# Swelling of a bonded resist layer: which way, and how far?

A resist crosslinked by ion bombardment lies between a rigid substrate and a carbonized crust, immersed in dimethyl sulfoxide. How does its equilibrium thickness respond to more crosslinks, a poorer solvent, heating, a load, or detachment?

**Premises.** The model is a uniform, uncharged Gaussian network, relaxed when dry, with $n$ moles of chains per dry volume. The pure solvent has molar volume $v_1$, volumes add, and the Flory–Huggins parameter $\chi<1/2$ is independent of composition. The permeable crust rides on the film, pressing with $P\ge0$ above the bath pressure.

**Where the balance comes from.** Let $\lambda_i$ be the stretches, $J=\lambda_x\lambda_y\lambda_z$, $p=1/J$ the polymer fraction, $N=nv_1$ and $w=Pv_1/RT$. The free energy per dry volume, in units of $RT/v_1$, is

$$f=(J-1)\ln(1-p)+\chi(1-p)+\frac N2\Big(\sum_i\lambda_i^2-3-2\ln J\Big)+w(J-1).$$

The coefficient of $\ln J$ is a convention, chosen to make the dry network stress-free. Bonding fixes $\lambda_x=\lambda_y=1$, so the ratio of swollen to dry thickness is $H=h/h_0=1/p$. Equilibrium requires

$$G\equiv\frac{df}{dH}=\ln(1-p)+p+\chi p^2+N\Big(\frac1p-p\Big)+w=0.$$

**Why a cube root.** At $P=0$, expanding the logarithm gives

$$H^3=\frac{\tfrac12-\chi+p/3+p^2/4+\cdots}{N(1-p^2)}.$$

For $p\ll1$ and $p\ll\tfrac12-\chi$,

$$H\simeq r^{1/3},\qquad r=\frac{1/2-\chi}{nv_1}.$$

Every dropped term raises $H$, so this estimate is a lower bound.

**Signs before numbers.** The stiffness

$$K=\frac{\partial G}{\partial\ln H}=p^2\Big(\frac1{1-p}-2\chi\Big)+N\Big(\frac1p+p\Big)$$

is positive for $\chi<1/2$. The uniform equilibrium is therefore unique and stable against uniform changes of thickness, and

$$d\ln H=-\frac{(H-p)\,dN+p^2\,d\chi+dw}{K}.$$

More chains, a poorer solvent and a load each thin the film. At $P=0$ and fixed $N$, temperature acts through $\chi$ alone; with an assumed positive $\chi\propto1/T$, heating thickens the film. At high swelling $K\simeq3NH$, so a small load gives $\Delta H/H\simeq-P/(3nRTr^{1/3})$.

**What detachment changes.** Freed from substrate and crust, the gel has $\lambda_i=J^{1/3}$, and the elastic term of the balance becomes $N(p^{1/3}-p)$. This is smaller at equal $p$, so more solvent enters. At high swelling $J\simeq r^{3/5}$, but the thickness ratio is $r^{1/5}$, below the bonded $r^{1/3}$: the layer gains volume while getting thinner.

**Sizes.** Assume $n$ = 50 mol/m³, $v_1$ = 70 cm³/mol and $\chi$ = 0.2; the results belong to this model. At 300 K and $P=0$, the root of $G=0$ is $H$ = 4.85, against $r^{1/3}$ = 4.41. A layer 200 nm thick when dry swells to 969 nm. Each row makes one change from this state.

| Change | Thickness change, high-swelling estimate (%) | Thickness change, full balance (%) |
|---|---|---|
| Ion dose that doubles $n$ | -20.6 | -18.5 |
| Poorer solvent, assumed $\chi$ = 0.35 | -20.6 | -13.1 |
| Heating to 350 K | +3.1 | +2.2 |
| Crust load of 0.1 MPa | -6.1 | -4.9 |
| Detachment | -44.8 | -47.3 |

Detachment raises the volume ratio from 4.85 to 16.6.

The bonded layer is compared with the detached gel, and each full thickness ratio with its high-swelling estimate, as $n$ varies at $\chi$ = 0.2, $v_1$ = 70 cm³/mol and $P=0$. The bonded $H$ stays above its lower bound $r^{1/3}$, and the relative gap widens as more chains reduce the swelling. Throughout the range shown, $H$ lies between the detached gel's thickness ratio $J^{1/3}$ and its volume ratio $J$, so detachment thins the layer while increasing its volume.

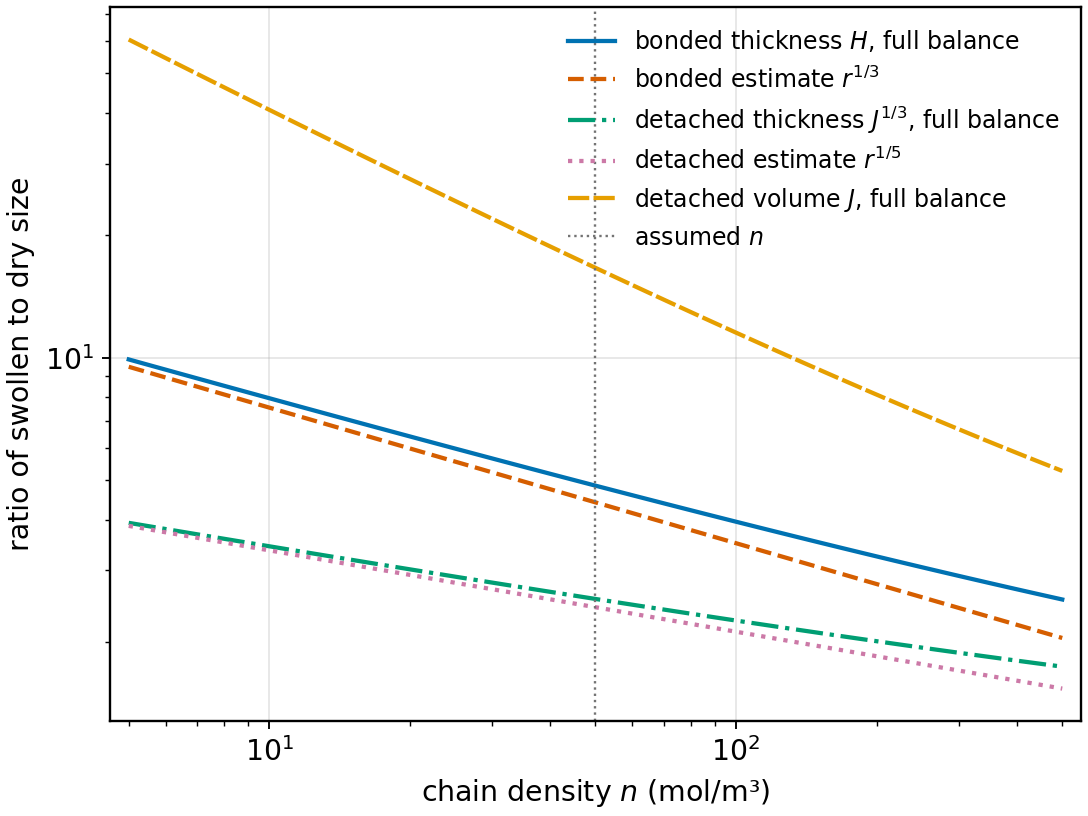

**Why the first two rows differ.** Both changes halve $r$, so their estimates coincide. In the full expression for $H^3$, however, doubling $N$ halves the whole fraction at fixed $p$, whereas halving $\tfrac12-\chi$ leaves $p/3+p^2/4+\cdots$ intact. The poorer solvent therefore thins the film less than the doubled chain density does.